\section*{How far does skewness move the junction of an arsenic implant?}

\subsection*{Question}

I implant arsenic at $40$ keV into p-type silicon with a uniform acceptor concentration $N_B=10^{17}\ \mathrm{cm^{-3}}$. The dose is $Q=10^{14}\ \mathrm{cm^{-2}}$. For the profile I use a Gaussian with assumed projected range $R_p=30$ nm and assumed straggle $s=12$ nm. The deep junction is then
\begin{equation}
x_j=R_p+s\sqrt{2\ln\frac{N_p}{N_B}},\qquad N_p=\frac{Q}{s\sqrt{2\pi}},
\label{gauss}
\end{equation}
and its dose sensitivity is
\begin{equation}
\frac{dx_j}{d\ln Q}=\frac{s^2}{x_j-R_p}.
\label{sens}
\end{equation}
A Gaussian is symmetric about $R_p$. Where does that symmetry enter, what is the first correction if the profile is slightly skewed, and how many nanometres does it amount to here?

\subsection*{Answer}

To first order in the skewness $\gamma$, the junction moves by
\begin{equation}
\Delta x_j=\frac{\gamma s}{3}\left(\ln\frac{N_p}{N_B}-\frac32\right),
\label{main}
\end{equation}
and the dose sensitivity changes by $\gamma s/3$. With an assumed $\gamma=0.2$, your junction moves from $70.9$ nm to $74.3$ nm, a shift of $3.45$ nm. These lengths belong to the model, since they rest on the assumed $R_p$, $s$ and $\gamma$. The energy enters through those three parameters.

\textbf{Conventions.} Depth $x$ is measured from the surface into the silicon. Every implanted arsenic atom counts as a donor, and the junction is the depth at which the donor concentration $N(x)$ equals $N_B$. The dose $Q$ is the area under the whole model curve, including its formal continuation to $x<0$. The mean, variance and skewness are taken over the same curve. Positive $\gamma$ means a positive third central moment, with $x$ increasing into the silicon.

\subsubsection*{Where the symmetry enters}

Measure depth from the projected range in units of the straggle:
\begin{equation}
u=\frac{x-R_p}{s},\qquad N(x)=\frac{Q}{s}\,f(u).
\end{equation}
The definitions of dose, range and straggle impose three conditions on the shape $f$:
\begin{equation}
\int f\,du=1,\qquad \int u f\,du=0,\qquad \int u^2 f\,du=1 .
\end{equation}
All integrals run over the whole line. The junction condition $N=N_B$ becomes
\begin{equation}
f(u_j)=\frac{N_B s}{Q}.
\label{cond}
\end{equation}
Up to here the profile can have any shape with these moments. The Gaussian enters when $f$ is replaced by
\begin{equation}
\varphi(u)=\frac{e^{-u^2/2}}{\sqrt{2\pi}} .
\end{equation}
For $N_p>N_B$, equation (\ref{cond}) then has the deep solution
\begin{equation}
u_0=\sqrt{2\ln\frac{N_p}{N_B}},
\end{equation}
which is your formula (\ref{gauss}). The replacement has also set the third moment to zero:
\begin{equation}
\gamma=\int u^3 f\,du=0 .
\end{equation}
This is the condition to drop. For your implant $u_0=3.41$, so the junction lies more than three straggles beyond the projected range. The shape of the deep flank determines the answer there.

\subsubsection*{The first correction to the profile}

Take a family of profiles that tends to the Gaussian as $\gamma\to0$, with
\begin{equation}
f(u)=\varphi(u)\left[1+\gamma\,p(u)\right]+O(\gamma^2),
\label{family}
\end{equation}
where $p$ is a polynomial of degree at most three. The remainder is taken to be of order $\gamma^2$ both at fixed $u$ and in the moments up to the third. This is the premise of the correction. The four moments now determine $p$.

Write $p=a+bu+cu^2+du^3$. The even moments of $\varphi$ of order 0, 2, 4 and 6 are 1, 1, 3 and 15, and the odd ones vanish. Unchanged dose, range and straggle, together with a third moment equal to $\gamma$, require
\begin{equation}
a+c=0,\qquad b+3d=0,\qquad a+3c=0,\qquad 3b+15d=1 .
\end{equation}
The first and third equations give $a=c=0$. The other two give $d=1/6$ and $b=-1/2$. Hence
\begin{equation}
p(u)=\frac{u^3-3u}{6}.
\label{p}
\end{equation}

On the deep side, $p$ is negative for $0<u<\sqrt3$ and positive for $u>\sqrt3$. A positive skewness therefore lowers the near part of the deep flank and raises the far part. The maximum moves as well. Setting the derivative of $-u^2/2+\gamma p(u)$ to zero gives $u=-\gamma/2$ to first order, so the peak shifts by $\gamma s/2$ towards the surface. Its height changes at order $\gamma^2$, and $N_p$ remains the peak concentration to first order.

\subsubsection*{The shift of the junction}

Take the logarithm of (\ref{cond}), using (\ref{family}) on the left and the definition of $u_0$ on the right:
\begin{equation}
-\frac{u_j^2}{2}+\gamma\,p(u_j)+O(\gamma^2)=-\frac{u_0^2}{2}.
\end{equation}
Insert $u_j=u_0+\gamma u_1+O(\gamma^2)$. The terms linear in $\gamma$ give $-u_0u_1+p(u_0)=0$, so
\begin{equation}
u_1=\frac{p(u_0)}{u_0}=\frac{u_0^2-3}{6}.
\label{u1}
\end{equation}
Multiplying by $\gamma s$ and using $u_0^2=2\ln(N_p/N_B)$ gives (\ref{main}). The corrected junction depth is
\begin{equation}
x_j=R_p+s\,u_0+\frac{\gamma s}{6}\left(u_0^2-3\right)+O(\gamma^2).
\label{xj}
\end{equation}

The correction vanishes at $u_0=\sqrt3$, that is, at $N_B=N_p e^{-3/2}$. With your dose and straggle this background would be $7.42 \times 10^{18}\ \mathrm{cm^{-3}}$. Your acceptor concentration is lower, so positive skewness moves your junction deeper and negative skewness moves it towards the surface. At a background between $N_pe^{-3/2}$ and $N_p$ the two directions are exchanged.

For your implant $N_p=3.32 \times 10^{19}\ \mathrm{cm^{-3}}$ and $\ln(N_p/N_B)=5.81$. The shift of $3.45$ nm is $4.86$ percent of the Gaussian junction depth. Each factor of ten in dose, at fixed $R_p$, $s$, $\gamma$ and $N_B$, adds $\gamma s\ln(10)/3=1.84$ nm to the correction.

\subsubsection*{The dose sensitivity needs its own correction}

Differentiate (\ref{xj}) with $R_p$, $s$, $\gamma$ and $N_B$ held fixed. Since $u_0^2/2$ increases by the same amount as $\ln Q$, we have $du_0/d\ln Q=1/u_0$, and
\begin{equation}
\frac{dx_j}{d\ln Q}=\frac{s}{u_0}+\frac{\gamma s}{3}+O(\gamma^2).
\label{newsens}
\end{equation}
The added term does not depend on the dose. In your case the sensitivity rises from $3.52$ nm to $4.32$ nm per unit of $\ln Q$. That is a change of $22.7$ percent, a larger relative change than that of the depth.

It may be tempting to keep (\ref{sens}) and insert the corrected depth. This gives $3.25$ nm, which is below the Gaussian value, although the sensitivity has risen. The reason is that (\ref{sens}) contains the Gaussian slope. For a general shape, differentiating the logarithm of (\ref{cond}) gives
\begin{equation}
\frac{dx_j}{d\ln Q}=-\,\frac{s}{(d\ln f/du)_{u_j}} .
\label{slope}
\end{equation}
A Gaussian has $d\ln f/du=-u$, and (\ref{sens}) follows. The skewed profile has
\begin{equation}
\frac{d\ln f}{du}=-u+\frac{\gamma}{2}\left(u^2-1\right)+O(\gamma^2).
\end{equation}
In terms of the actual junction position, the sensitivity is therefore
\begin{equation}
\frac{dx_j}{d\ln Q}=\frac{s^2}{x_j-R_p}\left[1+\gamma\,\frac{u_j^2-1}{2u_j}\right]+O(\gamma^2).
\end{equation}
The bracket accounts for the flatter flank. Expanding $u_j$ about $u_0$ brings this expression back to (\ref{newsens}).

\subsubsection*{A check with a complete skewed profile}

The factor $1+\gamma p(u)$ becomes negative far out on one side, so the truncated form is not non-negative on the whole line. To test the shift at finite $\gamma$, take a shifted gamma distribution, which is non-negative everywhere. With $k=4/\gamma^2>1$,
\begin{equation}
f_\gamma(u)=C\left(1+\frac{\gamma u}{2}\right)^{k-1}e^{-2u/\gamma},\qquad
C=\frac{k^{k-1/2}e^{-k}}{\Gamma(k)},
\label{gam}
\end{equation}
where $1+\gamma u/2>0$, and $f_\gamma=0$ elsewhere. The variable $v=k+2u/\gamma$ then has the density $v^{k-1}e^{-v}/\Gamma(k)$. Its mean and variance are both $k$, and its third central moment is $2k$. Scaling back to $u$ gives mean 0, variance 1 and third moment $\gamma$, as required. Both signs of $\gamma$ are allowed.

The logarithmic slope of this profile is
\begin{equation}
\frac{d\ln f_\gamma}{du}=-\,\frac{u+\gamma/2}{1+\gamma u/2}.
\end{equation}
The curve falls steadily on the deep side of its peak at $u=-\gamma/2$, so it has one deep junction whenever its peak concentration exceeds $N_B$. By (\ref{slope}), the sensitivity at that junction is
\begin{equation}
\frac{dx_j}{d\ln Q}=s\,\frac{1+\gamma u_j/2}{u_j+\gamma/2}.
\end{equation}

Solving (\ref{cond}) numerically with $f_\gamma$ at $\gamma=0.2$ gives a junction at $74.3$ nm, a shift of $3.39$ nm from the Gaussian. The first-order shift was $3.45$ nm. The full sensitivity is $4.33$ nm per unit of $\ln Q$, against $4.32$ nm from (\ref{newsens}).

The Gaussian is compared with the gamma profiles for $\gamma=0.2$ and $\gamma=-0.2$ in the plot of $N(x)$, all with $Q=10^{14}\ \mathrm{cm^{-2}}$, $R_p=30$ nm and $s=12$ nm. On the deep side, the profile with positive skewness meets the line $N_B=10^{17}\ \mathrm{cm^{-3}}$ beyond the Gaussian junction, and the one with negative skewness meets it closer to the surface.

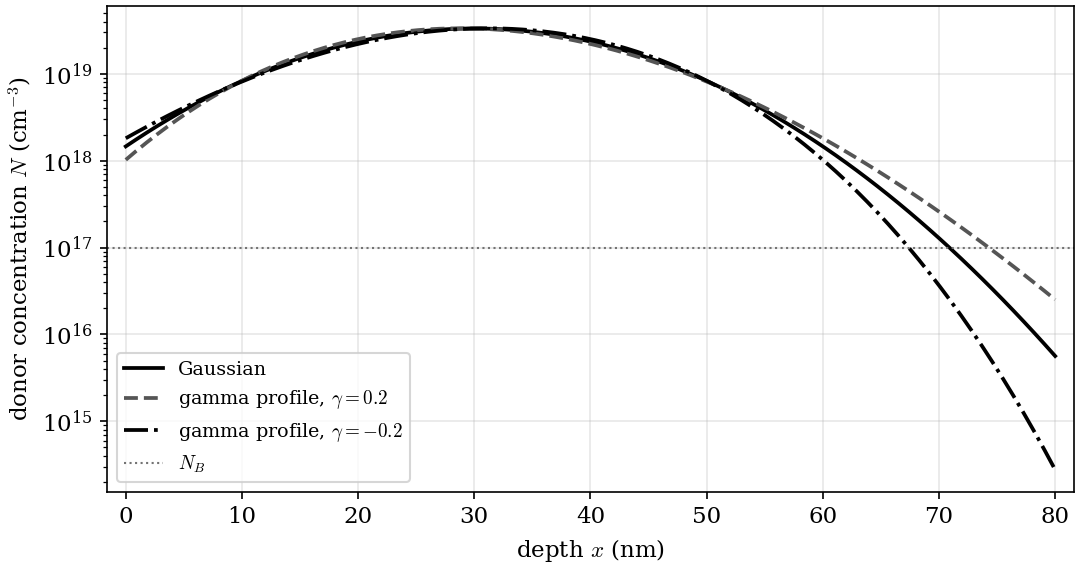

The small difference in depth can be traced to the next order. Expanding the logarithm in (\ref{gam}), with Stirling's series for $\Gamma(k)$, gives
\begin{equation}
\ln f_\gamma=-\frac{\ln 2\pi}{2}-\frac{u^2}{2}+\gamma p(u)+\gamma^2 q(u)+O(\gamma^3),
\end{equation}
with
\begin{equation}
q(u)=-\frac{u^4}{16}+\frac{u^2}{8}-\frac1{48}.
\end{equation}
The linear term is the $p$ of (\ref{p}), as it must be. Put $u_j=u_0+\gamma u_1+\gamma^2u_2+O(\gamma^3)$ into the junction condition. The terms in $\gamma^2$ give
\begin{equation}
-u_0u_2-\frac{u_1^2}{2}+p'(u_0)u_1+q(u_0)=0 .
\end{equation}
With $p'(u_0)=(u_0^2-1)/2$ and $u_1$ from (\ref{u1}),
\begin{equation}
u_2=\frac{u_0^4-18u_0^2+15}{144\,u_0}.
\end{equation}
This coefficient belongs to the gamma family, because $q$ does. For your implant it is negative, and the second-order contribution to the depth is $\gamma^2su_2=-0.0579$ nm.

The table compares shifts from the Gaussian junction for both signs of the assumed skewness and for half its size.

\begin{center}
\begin{tabular}{rrrr}
\hline
$\gamma$ & first order (nm) & through second order (nm) & full profile (nm)\\
\hline
$-0.2$ & $-3.45$ & $-3.50$ & $-3.50$\\
$-0.1$ & $-1.72$ & $-1.74$ & $-1.74$\\
$0.1$ & $1.72$ & $1.71$ & $1.71$\\
$0.2$ & $3.45$ & $3.39$ & $3.39$\\
\hline
\end{tabular}
\end{center}

The first-order column changes sign with $\gamma$. The second-order term does not, which makes the full shift larger in magnitude for $\gamma=-0.2$ than for $\gamma=0.2$.

\subsubsection*{If you want the old depth back}

Suppose the junction has to stay at the Gaussian depth $R_p+su_0$ and the dose is the free parameter. The new dose $Q'$ must satisfy $Q'f_\gamma(u_0)=Q\varphi(u_0)$, so
\begin{equation}
\ln\frac{Q'}{Q}=\ln\frac{\varphi(u_0)}{f_\gamma(u_0)}
=-\frac{\gamma u_0}{6}\left(u_0^2-3\right)+O(\gamma^2).
\end{equation}
The full gamma profile at $\gamma=0.2$ gives $Q'/Q=0.468$. Exponentiating the first-order term gives $0.376$, which asks for too large a dose reduction. The first-order formula is thus closer for the depth than for the compensating dose in this example. In the depth, the terms $p'(u_0)u_1$ and $q(u_0)$ have opposite signs and partly cancel. In the dose, $q(u_0)$ appears without that partner.

For a profile that satisfies (\ref{family}), then, (\ref{main}) gives the shift of the junction and (\ref{newsens}) the dose sensitivity of its depth, both to first order in $\gamma$. For the gamma profile, the compensating dose follows from the full ratio $\varphi(u_0)/f_\gamma(u_0)$. These results keep the acceptors uniform, the arsenic fully active and the implanted profile unchanged by diffusion.